# The London moment read backwards: margin comments on a rotating ring

A superconductor that turns at angular velocity $\boldsymbol\Omega$ carries in its interior the field $\mathbf B_L=2m_e\boldsymbol\Omega/e$. In a thin ring the same coupling makes the current vanish at equally spaced values of $\Omega$. The spacing of these nulls, their offset and the current step between neighbouring states determine the mass in the formula, the background field up to whole flux quanta, and the penetration depth.

## Beside the formula for the field

**The conventions.** Units are SI. The electron has charge $-e$ with $e>0$, the flux quantum is $\Phi_0=h/2e$, and $\theta$ is the phase of the pair wave function. The body is rigid, electrically neutral and symmetric about the $z$ axis, and it turns at constant $\boldsymbol\Omega=\Omega\hat{\mathbf z}$. Contours and currents count as positive in the sense of the rotation. The electrons are nonrelativistic, and their spin couplings are omitted. Fields, currents and $\Omega$ are small quantities of first order, whose products are dropped. The condensate has uniform density and no vortices in the material. At rest it obeys London's local relation with penetration depth $\lambda$,

$$\mu_0\lambda^2\,\mathbf j=-\Big(\mathbf A+\frac{\hbar}{2e}\nabla\theta\Big).\tag{1}$$

**Why the mass is not a band mass.** In the frame that turns with the body, the lattice potential and the interaction between electrons have the same form as in the body at rest. The Hamiltonian acquires the term $-\boldsymbol\Omega\cdot(\mathbf r\times\mathbf p)=-\mathbf u\cdot\mathbf p$ for each electron, where $\mathbf u=\boldsymbol\Omega\times\mathbf r$ is the local velocity of the lattice. Completing the square gives

$$\frac{(\mathbf p+e\mathbf A)^2}{2m_e}-\mathbf u\cdot\mathbf p=\frac{(\mathbf p+e\mathbf A-m_e\mathbf u)^2}{2m_e}+e\mathbf A\cdot\mathbf u-\frac{m_eu^2}{2}.\tag{2}$$

The last two terms are of second order. To first order, therefore, the rotating body is the body at rest with $\mathbf A$ replaced by $\mathbf A-(m_e/e)\mathbf u$. The replacement is made before any band structure is calculated. Band masses and the density of pairs enter through $\lambda$, while the coefficient of $\mathbf u$ contains the mass of the free electron.

Because the body is neutral, its current density is the same in the rotating frame and in the laboratory. For the inverse problem the mass in the coefficient is written as a free parameter $m$, for which (2) predicts $m_e$. Relation (1) becomes

$$\mu_0\lambda^2\,\mathbf j=-\mathbf Q,\qquad \mathbf Q=\mathbf A-\frac me\,\boldsymbol\Omega\times\mathbf r+\frac{\hbar}{2e}\nabla\theta.\tag{3}$$

**Where the factor 2 and the sign come from.** Since $\nabla\times(\boldsymbol\Omega\times\mathbf r)=2\boldsymbol\Omega$, the curl of $\mathbf Q$ is $\mathbf B-\mathbf B_L$. With Ampère's law and $\nabla\cdot\mathbf B=0$, the curl of (3) gives

$$\lambda^2\nabla^2(\mathbf B-\mathbf B_L)=\mathbf B-\mathbf B_L,\qquad \mathbf B_L=\frac{2m}{e}\,\boldsymbol\Omega.\tag{4}$$

Below a plane face the bounded solution for $\mathbf B-\mathbf B_L$ falls as $\exp(-d/\lambda)$ with depth $d$. Deep inside a body much larger than $\lambda$ the field is thus $\mathbf B_L$, parallel to $\boldsymbol\Omega$, and with $m=m_e$ it contains no property of the material. The factor 2 is the curl of rigid rotation. It does not count the electrons in a pair, since pairing doubles mass and charge alike.

If (3) is replaced by Pippard's nonlocal relation, in which $\mathbf j$ is a linear integral over $\mathbf Q$, a region with $\mathbf Q=0$ throughout the range of the kernel still carries no current. Its field is again $\mathbf B_L$.

**How the field becomes a dipole.** Take a sphere of radius $R_s$ with no applied field, choose $\theta$ constant, and write $\mathbf Q=w(r)\sin\vartheta\,\hat{\boldsymbol\varphi}$ in spherical coordinates. Outside, $\mathbf A$ is the potential of a dipole $\mathcal M\hat{\mathbf z}$. Inside, $\lambda^2\nabla^2\mathbf Q=\mathbf Q$, and the solution must be regular at the centre. Hence

$$w_{\rm out}=-\frac{B_Lr}{2}+\frac{\mu_0\mathcal M}{4\pi r^2},\qquad w_{\rm in}=C\,i_1(r/\lambda),\qquad i_1(t)=\frac{\cosh t}{t}-\frac{\sinh t}{t^2}.$$

Both $w$ and $w'$ are continuous at the surface. The combination $w'+2w/r$ removes the dipole term: it equals $-3B_L/2$ outside and $(C/\lambda)\sinh y/y$ just inside, where $y=R_s/\lambda$. This fixes $C=-3B_LR_s/(2\sinh y)$, and continuity of $w$ then gives

$$\mathcal M=\frac{2\pi R_s^3B_L}{\mu_0}\,f(y),\qquad f(y)=1-\frac3y\coth y+\frac{3}{y^2}.\tag{5}$$

As $C$ is negative, the current in (3) is positive: the electrons lag behind the positive lattice. For $y\gg1$ the factor $f$ tends to 1, and for $y\ll1$ it tends to $y^2/15$. A single value of the dipole therefore fixes the product $mf$ and leaves $m$ and $\lambda$ unseparated.

## Beside the formula for the ring

**What the hole adds.** Let the ring be a circle of radius $R$ and area $S=\pi R^2$, made of round wire of radius $a\ll R$. Terms of relative order $a/R$ are dropped. A uniform, constant background field $B_0$ points along $z$. Around the ring the phase advances by $2\pi n$ with integer $n$, and each $n$ labels one branch of states. Integrate (3) along the surface of the wire, once around the ring. With $\oint\mathbf u\cdot d\mathbf l=2\Omega S$,

$$\Phi+\mu_0\lambda^2\oint\mathbf j\cdot d\mathbf l=B_LS-n\Phi_0.\tag{6}$$

For a total current $J$ the enclosed flux is $\Phi=B_0S+L_eJ$, where $L_e=\mu_0R\,[\ln(8R/a)-2]$ is the external inductance of a thin circular loop.

**The current need not be uniform.** Locally the wire is straight, and $\lambda^2\nabla^2\mathbf j=\mathbf j$ makes the current density proportional to the modified Bessel function $I_0(s/\lambda)$ at distance $s$ from its axis. Normalising to $J$ gives the surface value

$$j(a)=\frac{J}{2\pi a\lambda}\,\frac{I_0(x)}{I_1(x)},\qquad x=\frac a\lambda.$$

The second term of (6) is then $\mu_0Rg(x)J$, with $g(x)=I_0(x)/[xI_1(x)]$. Collecting the terms,

$$LJ=(B_L-B_0)S-n\Phi_0,\tag{7}$$

$$L=\mu_0R\,\ell,\qquad \ell=\ln\frac{8R}{a}-2+g(a/\lambda).\tag{8}$$

**Why nulls are the quantity to read.** The ring's own flux vanishes when $J=0$, and there the inductance drops out of (7). Branch $n$ has its null at

$$\Omega_n=\Delta\Big(n+\frac{B_0S}{\Phi_0}\Big),\qquad S\Delta=\frac{e\Phi_0}{2m}=\frac{h}{4m}.\tag{9}$$

The spacing $\Delta$ contains neither $\lambda$, nor $B_0$, nor the gain of the instrument that reads the current. For $m=m_e$ the product $S\Delta$ is 1.81847 × 10⁻⁴ m²/s.

The 4 in (9) has two sources. With $B_0=0$ the null condition reads $2\Omega S=nh/(2m)$: the circulation of the lattice velocity equals $n$ circulation quanta of a particle of mass $2m$. One factor 2 comes from rigid rotation, as in (4). The other comes from pairing, which enters through $\Phi_0$.

**Where the penetration depth remains.** At fixed $\Omega$, the currents on neighbouring branches differ by the step

$$J_s=\frac{\Phi_0}{L}.\tag{10}$$

Along a branch, (7) gives the slope $dJ/d\Omega=J_s/\Delta$. The slope thus follows from the step and the spacing, and the whole family of straight lines $J(\Omega)$ is described by three numbers: spacing, offset and step.

## The readings

The model ring stands for the thin niobium ring of the Tate–Cabrera arrangement. All readings are made for this exercise and rounded as data are, so the inferred values belong to the model ring and are not properties of niobium.

The winding number is changed between readings, and its change $k=n-n_0$ from the first reading is counted without error. The starting value $n_0$ is unknown. There are $N=7$ nulls, numbered $i=0,\dots,6$, each with a standard deviation $\sigma$ of 0.0002 rad/s.

| Reading $i$ | Branch $k_i$ | Null $\Omega_i$ (rad/s) |
|---|---|---|
| 0 | 0 | 1.0467 |
| 1 | 20 | 2.8985 |
| 2 | 40 | 4.7511 |
| 3 | 60 | 6.6035 |
| 4 | 80 | 8.4552 |
| 5 | 100 | 10.3076 |
| 6 | 120 | 12.1600 |

Three further readings refer to the same temperature as the nulls.

| Quantity | Value | Standard deviation |
|---|---|---|
| Ring radius $R$ | 25.0000 mm | 0.0005 mm |
| Wire radius $a$ | 100 nm | 2 nm |
| Current step $J_s$ | 4.64 × 10⁻⁹ A | 2 × 10⁻¹¹ A |

All errors are taken as independent and Gaussian with zero mean, rounding included, and they are propagated to first order. The current readout has no zero offset. **The problem is to find $m$, $B_0$ and $\lambda$, each with its standard deviation.**

## Beside the solution

**Centre the line before fitting it.** By (9) the nulls lie on a straight line in $k$. Write it as $\bar\Omega+\Delta(k-\bar k)$, where $\bar k$ is the mean of the $k_i$. Because $\sum_i(k_i-\bar k)=0$, the two least-squares equations decouple:

$$\bar\Omega=\frac1N\sum_i\Omega_i,\qquad \Delta=\frac1K\sum_i(k_i-\bar k)\,\Omega_i,\qquad K=\sum_i(k_i-\bar k)^2.\tag{11}$$

Errors $\epsilon_i$ in the nulls change these estimates by $\sum_i\epsilon_i/N$ and $\sum_i(k_i-\bar k)\epsilon_i/K$. Averaging their squares and their product with $\langle\epsilon_i\epsilon_j\rangle=\sigma^2\delta_{ij}$ gives

$$\sigma_{\bar\Omega}^2=\frac{\sigma^2}{N},\qquad \sigma_\Delta^2=\frac{\sigma^2}{K},\qquad \operatorname{cov}(\bar\Omega,\Delta)=\frac{\sigma^2}{NK}\sum_i(k_i-\bar k)=0.\tag{12}$$

Here $\bar k$ is 60 and $K$ is 11200. The mean null $\bar\Omega$ is 6.60323 rad/s, and the spacing is

$\Delta$ = (0.0926111 ± 0.0000019) rad/s.

The sum of squared residuals divided by $\sigma^2$ is $\chi^2$ = 6.5. For $N-2=5$ degrees of freedom its expectation is 5 and its standard deviation is $\sqrt{10}$. The value found lies within one standard deviation of the expectation, so the readings are consistent with equal spacing.

**The radius counts twice in the mass.** Equation (9) and its logarithmic differential are

$$m=\frac{h}{4\pi R^2\Delta},\qquad \frac{\delta m}{m}=-2\frac{\delta R}{R}-\frac{\delta\Delta}{\Delta}.$$

The two errors are independent, so

$$\Big(\frac{\sigma_m}{m}\Big)^2=\Big(\frac{2\sigma_R}{R}\Big)^2+\frac{\sigma^2}{K\Delta^2}.\tag{13}$$

The area contributes 40 ppm and the spacing 20 ppm, which combine to 45 ppm. The inferred mass is 9.10968 × 10⁻³¹ kg, or

$m/m_e$ = 1.000033 ± 0.000045.

It agrees with the prediction of (2) within one standard deviation. The corresponding London coefficient $B_L/\Omega=2m/e$ is 1.13716 × 10⁻¹¹ T per rad/s, against 1.13713 × 10⁻¹¹ T per rad/s for the free-electron mass. No magnetic field had to be calibrated to obtain it, since $2m/e=\Phi_0/(S\Delta)$.

The radius supplies the larger part of the variance, 79 percent. More nulls, or nulls spread over more branches, raise $K$ and reduce the second term of (13), but they leave the first term as a floor.

**The background is found up to whole quanta.** Extrapolate the line to $k=0$ and divide by the spacing. By (9),

$$\nu\equiv\frac{\bar\Omega}{\Delta}-\bar k=n_0+\frac{B_0S}{\Phi_0}.$$

Its differential is $\delta\nu=\delta\bar\Omega/\Delta-\bar\Omega\,\delta\Delta/\Delta^2$. The covariance in (12) vanishes, so

$$\sigma_\nu^2=\frac{\sigma^2}{\Delta^2}\Big(\frac1N+\frac{\bar\Omega^2}{K\Delta^2}\Big).\tag{14}$$

The readings give $\nu$ = 11.3006 ± 0.0017, a result in which the radius plays no part.

Equation (7) is unchanged when $B_0$ is raised by $B_q=\Phi_0/S$ and $n$ is lowered by 1. No reading of the current can distinguish these two states. The data therefore fix $B_0$ modulo $B_q$, which is 1.053 × 10⁻¹² T. With $\nu_f$ the fractional part of $\nu$, the representative between 0 and $B_q$ and its standard deviation are

$$B_0=\nu_fB_q,\qquad \sigma_{B}=B_q\sqrt{\sigma_\nu^2+(2\nu_f\sigma_R/R)^2}.$$

This gives $B_0$ = 3.166 × 10⁻¹³ T with a standard deviation of 1.8 × 10⁻¹⁵ T.

**The step gives one penetration depth or none.** Equations (8) and (10) combine to

$$g(x)=\frac{\Phi_0}{\mu_0RJ_s}-\Big(\ln\frac{8R}{a}-2\Big).\tag{15}$$

From $I_0'=I_1$ and $(xI_1)'=xI_0$ it follows that

$$D\equiv-x\,g'(x)=\Big(\frac{I_0(x)}{I_1(x)}\Big)^2-1.\tag{16}$$

Since $I_0>I_1>0$ for $x>0$, $D$ is positive and $g$ decreases monotonically. It behaves as $2/x^2$ at small $x$ and as $1/x$ at large $x$, so it takes every positive value once. Equation (15) has one root if its right side is positive, and none otherwise. The condition is $J_s<\Phi_0/L_e$, and the measured step lies below this bound of 5.26 × 10⁻⁹ A.

The first term on the right of (15) is $\ell$ = 14.19, and the external part subtracted from it is 12.51. The remainder is $g$ = 1.68. The root is $x$ = 1.18, so $\lambda=a/x$ is 84.9 nm.

Solving (15) amounts to finding where the step $J_s=\Phi_0/L$, plotted against $\lambda$ for $R$ = 25.0 mm and $a$ = 100 nm, crosses the measured value of 4.64 nA. The curve falls monotonically from the bound $\Phi_0/L_e$ and crosses once, only 12 percent below that bound. There $\lambda$ is comparable to $a$, and either limiting form of $g$, $2/x^2$ or $1/x$, would give too large a penetration depth.

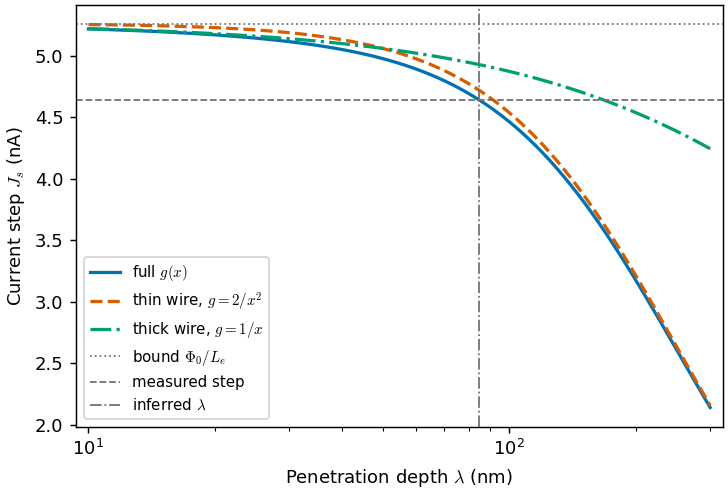

**The subtraction amplifies the error of the step.** Differentiate both expressions for $\ell$, namely $\Phi_0/(\mu_0RJ_s)$ and (8), and use (16):

$$-\ell\Big(\frac{\delta R}{R}+\frac{\delta J_s}{J_s}\Big)=\frac{\delta R}{R}-\frac{\delta a}{a}+D\Big(\frac{\delta\lambda}{\lambda}-\frac{\delta a}{a}\Big).$$

Solving for the change in $\lambda$,

$$\frac{\delta\lambda}{\lambda}=-\frac{\ell}{D}\,\frac{\delta J_s}{J_s}+\frac{1+D}{D}\,\frac{\delta a}{a}-\frac{\ell+1}{D}\,\frac{\delta R}{R}.\tag{17}$$

At the root, $D$ is 2.91. Each contribution to the relative error of $\lambda$ is the magnitude of a coefficient in (17) times the relative error of its reading.

| Reading | Coefficient in (17) | Relative error (percent) | Contribution (percent) |
|---|---|---|---|
| $J_s$ | −4.88 | 0.43 | 2.1 |
| $a$ | 1.34 | 2.0 | 2.7 |
| $R$ | −5.23 | 0.0020 | 0.010 |

Added in quadrature they give 3.4 percent, so that

$\lambda$ = (84.9 ± 2.9) nm.

The ring radius, which dominates the error of the mass, makes the smallest contribution here, and the wire radius makes the largest. For a thick wire, $x\gg1$, $D$ tends to $\lambda/a$, and the error of the step is amplified by $\ell a/\lambda$. Thickening the wire in this range makes the step less sensitive to $\lambda$, while the nulls (9) stay where they are as long as $a\ll R$.

**An error that the residuals cannot reveal.** The standard deviations above rest on a constant $B_0$. Suppose instead that the readings are taken in the order of the table and that the background grows by $B_d$ from each to the next. By (9), null $i$ moves by $i\,\Delta B_d/B_q$. The branches are evenly spaced, $k_i=qi$ with $q$ = 20, so this shift is itself linear in $k_i$. The fit absorbs it into the slope and leaves $\chi^2$ unchanged. To first order the inferred mass is biased by

$$\frac{\delta m}{m}=-\frac{B_d}{qB_q}.\tag{18}$$

A drift of 9.5 × 10⁻¹⁶ T per reading shifts the mass by one standard deviation as given by (13).

The bias is removed by reading the nulls a second time in reverse order, at the same pace. Branch $k_i$ is then visited at steps $i$ and $2N-1-i$, whose mean is the same for every branch. In the averaged nulls a linear drift becomes a common shift. According to (11), a common shift changes $\bar\Omega$ and leaves $\Delta$, and hence $m$, unchanged.

**From the ring back to the sphere.** With $m$ and $\lambda$ separated, (5) predicts the dipole of a sphere of the same model material at the same temperature. For a prescribed radius and angular velocity, differentiating (5) gives

$$\frac{\delta\mathcal M}{\mathcal M}=\frac{\delta m}{m}+\kappa\,\frac{\delta\lambda}{\lambda},\qquad \kappa=-\frac{yf'}{f}=-\frac3f\Big(\frac{\coth y}{y}+\frac{1}{\sinh^2y}-\frac{2}{y^2}\Big).\tag{19}$$

Take a radius of 250 nm and an angular velocity of 10 rad/s. Then $y$ is 2.95, $f$ is 0.322, and the dipole is 2.86 × 10⁻²⁴ A m², parallel to $\boldsymbol\Omega$. The coefficient $\kappa$ is −1.14, so the uncertainty of $\lambda$ contributes 3.9 percent to the dipole, more than the 45 ppm that comes from the mass.

For $y\gg1$, $\kappa$ tends to $-3\lambda/R_s$, and the contribution of the penetration depth becomes $3\sigma_\lambda/R_s$. The two contributions are equal at $R_s=3\sigma_\lambda m/\sigma_m$, which is 0.19 mm. For larger spheres the mass inferred from the nulls sets the precision of the predicted London moment.